Appendix. Quadratic coupled cluster doubles for a breaking double bond

Problem

Model the C=C bond of ethylene by four electrons in four orthonormal orbitals, one for each bond j = σ, π on each carbon atom X = A, B:

H = −β Σ_js (c†_jAs c_jBs + c†_jBs c_jAs) + U Σ_jX n_jX↑ n_jX↓ − 2κ Σ_X S_σX·S_πX.

Here c† creates an electron of spin s, n is an occupation number, and S is the spin in an orbital in units of ħ. The assumed parameters are a repulsion U = 6 eV, an exchange κ = 1 eV, and a hopping β, common to both bonds, that falls through 2, 1, 0.5 and 0 eV as the bond breaks. All results belong to this model.

Derive the equations and energy of quadratic coupled cluster doubles (QCCD) and solve them at β = 0.5 eV. Compare with coupled cluster doubles (CCD) and configuration interaction (CI) at all four hoppings.

Solution

1. The functional

Let |0⟩ be the reference determinant and τ_μ commuting double excitations, with |μ⟩ = τ_μ|0⟩ orthonormal. With real amplitudes, define T₂ = Σ t_μ τ_μ, Λ₂ = Σ λ_μ τ_μ† and H̄ = exp(−T₂) H exp(T₂). The QCCD functional is

L = ⟨0|(1 + Λ₂ + ½Λ₂²) H̄|0⟩.  (1)

Stationarity in λ_μ and t_μ gives the coupled equations

⟨μ|H̄|0⟩ + ⟨0|Λ₂ τ_μ† H̄|0⟩ = 0,  (2)

⟨0|(1 + Λ₂ + ½Λ₂²)[H̄, τ_μ]|0⟩ = 0.  (3)

The second term of (2) projects on quadruple excitations. A two-body H lowers the excitation level by at most two, so a term with m factors T₂ reaches at least level 2m − 2. The quadruple projection is therefore at most cubic in T₂.

Multiplying (2) by λ_μ and summing gives ⟨0|Λ₂H̄|0⟩ = −⟨0|Λ₂²H̄|0⟩. At the solution, (1) becomes

E = ⟨0|H̄|0⟩ − ½⟨0|Λ₂²H̄|0⟩.  (4)

Omitting ½Λ₂² from (1) gives CCD, with ⟨μ|H̄|0⟩ = 0 and energy ⟨0|H̄|0⟩.

2. The four-state space

Each bond has bonding and antibonding orbitals (A ± B)/√2, and |0⟩ fills the bonding ones. Let P_j promote the pair of bond j, and let V_j be the part of S_jA − S_jB that promotes one electron. Within a bond, the Cartesian components obey V_k V_l = −½δ_kl P, and PV_k = P² = 0. Take

τ₁ = (P_σ + P_π)/√2,  τ₂ = (2/√3) V_σ·V_π.

Then τ₁² = τ₂² = P_σP_π and τ₁τ₂ = 0. The quadruple excitation is |Q⟩ = P_σP_π|0⟩.

Between the bonding and antibonding pair states of one bond, all four matrix elements of the repulsion equal U/2. The repulsion vanishes on |2⟩, which consists of two bond triplets. The exchange term annihilates states with an ionic bond. It takes the covalent state |C⟩ = (|0⟩ − √2|1⟩ + |Q⟩)/2 to −√3κ|2⟩, and |2⟩ to 2κ|2⟩ − √3κ|C⟩. Hence |0⟩, |1⟩, |2⟩, |Q⟩ span a space closed under H, with

H_00 = U − 4β,  H_QQ = U + 4β,  H_0Q = 0,

H_0μ = H_Qμ = b_μ,  b = (U/√2, −√3κ/2),

and a doubles block M with M₁₁ = U, M₂₂ = 2κ, M₁₂ = √(3/2) κ. The lowest eigenvalue of this matrix is E_CI.

3. Solving the equations

Write t = (t₁, t₂), λ = (λ₁, λ₂), q = t·t/2 and p = λ·λ/2. The ket exp(T₂)|0⟩ has components ψ(t) = (1, t, q). Applying H and then exp(−T₂) gives the reference, doubles and quadruple components of H̄|0⟩:

e = U − 4β + b·t,

R = (1 + q)b + Mt − et,

W = 2Uq − t·Mt.

The cubic terms of W cancel in this model. Thus L = e + λ·R + pW, equation (2) reads R + Wλ = 0, and (4) reads E = e − pW.

The bra ⟨0|(1 + Λ₂ + ½Λ₂²)exp(−T₂) has components

χ = (χ₀, χ_D, χ_Q) = (1 − λ·t + pq, λ − pt, p).

These obey 2χ₀χ_Q = χ_D·χ_D, so for χ₀ ≠ 0 the bra is a multiple of ψ(u) for some amplitudes u. Since χ·ψ(t) = 1,

L = [ψ(u)·Hψ(t)]/[ψ(u)·ψ(t)].

This is symmetric in u and t. It is therefore stationary at u = t, that is at λ = t/(1 + q), whenever the expectation value of H in ψ(t) is stationary. By the variational principle, this solution of (2) and (3) has E ≥ E_CI.

Put t = √2 tan(θ/2) (−cos φ, sin φ), with 0 < θ < π, and define

g = U cos φ + √(3/2) κ sin φ,

w = (U − 2κ) sin²φ + √6 κ sin φ cos φ.

The expectation value becomes U − 4β cos θ − g sin θ − ½w sin²θ. With primes denoting d/dφ, it is stationary when

2g′ + w′ sin θ = 0,  (5)

(4β − w cos θ) sin θ = g cos θ.  (6)

The terms of the energy are

e = U − 4β − g tan(θ/2),  W = 2w tan²(θ/2),  p = ¼ sin²θ.

For CCD, the components of R = 0 perpendicular and parallel to t give (5) and (4β − w) sin θ = g cos θ, and the energy is e.

4. Numbers

At β = 0.5 eV, solving (5) and (6) with 0 < φ < π/4 gives θ = 1.32 rad and φ = 0.578 rad, so g = 5.69 eV and w = 2.32 eV. The amplitudes are t = (−0.923, 0.602) and λ = (−0.574, 0.375). Then e = -0.438 eV, W = 2.813 eV and p = 0.2351, and (4) gives

E = -0.438 eV − 0.661 eV = -1.099 eV.

The same steps at each hopping give, with all entries in eV:

β | CI | CCD | QCCD
2 | -4.309 | -4.364 | -4.301
1 | -1.872 | -2.249 | -1.811
0.5 | -1.216 | -2.046 | -1.099
0 | -1.000 | -2.400 | -0.852

The CI and QCCD energies rise at each step. The CCD energy lies below CI in every row and passes through a maximum as the bond breaks.

At β = 0 the CI state has energy −κ and components (1, −√2, 2/√3, 1). Its doubles would require q = 5/3 instead of 1, so it is not of the form exp(T₂)|0⟩. QCCD accordingly ends 0.148 eV above CI, while CCD ends 1.40 eV below it.

The CI, CCD and QCCD energies nearly coincide at β = 2 eV and fan out as the hopping falls. They are plotted against β at fixed U = 6 eV and κ = 1 eV, so the bond breaks from right to left. QCCD follows CI from above all the way to β = 0, while CCD turns over and drops away from it.

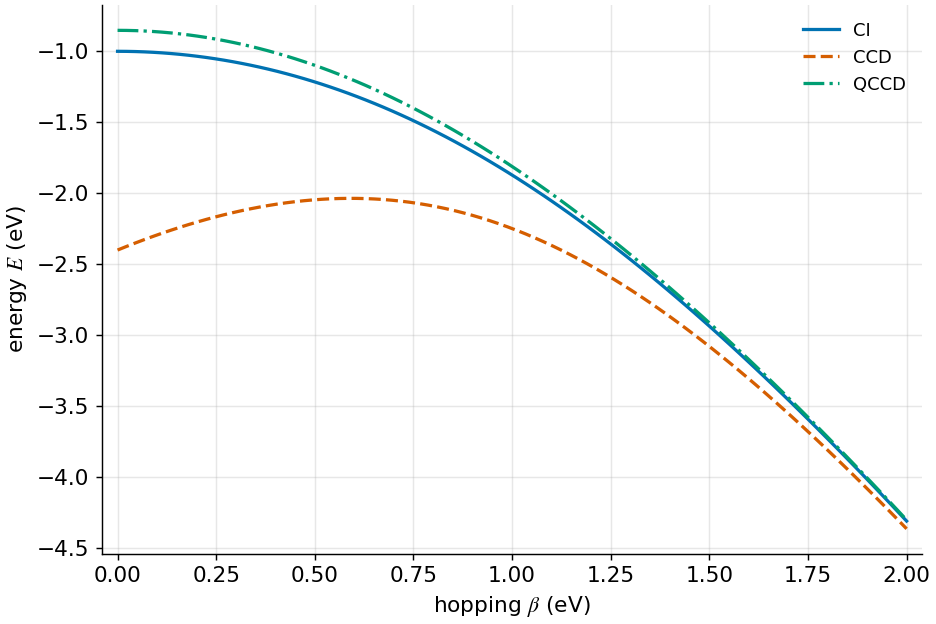

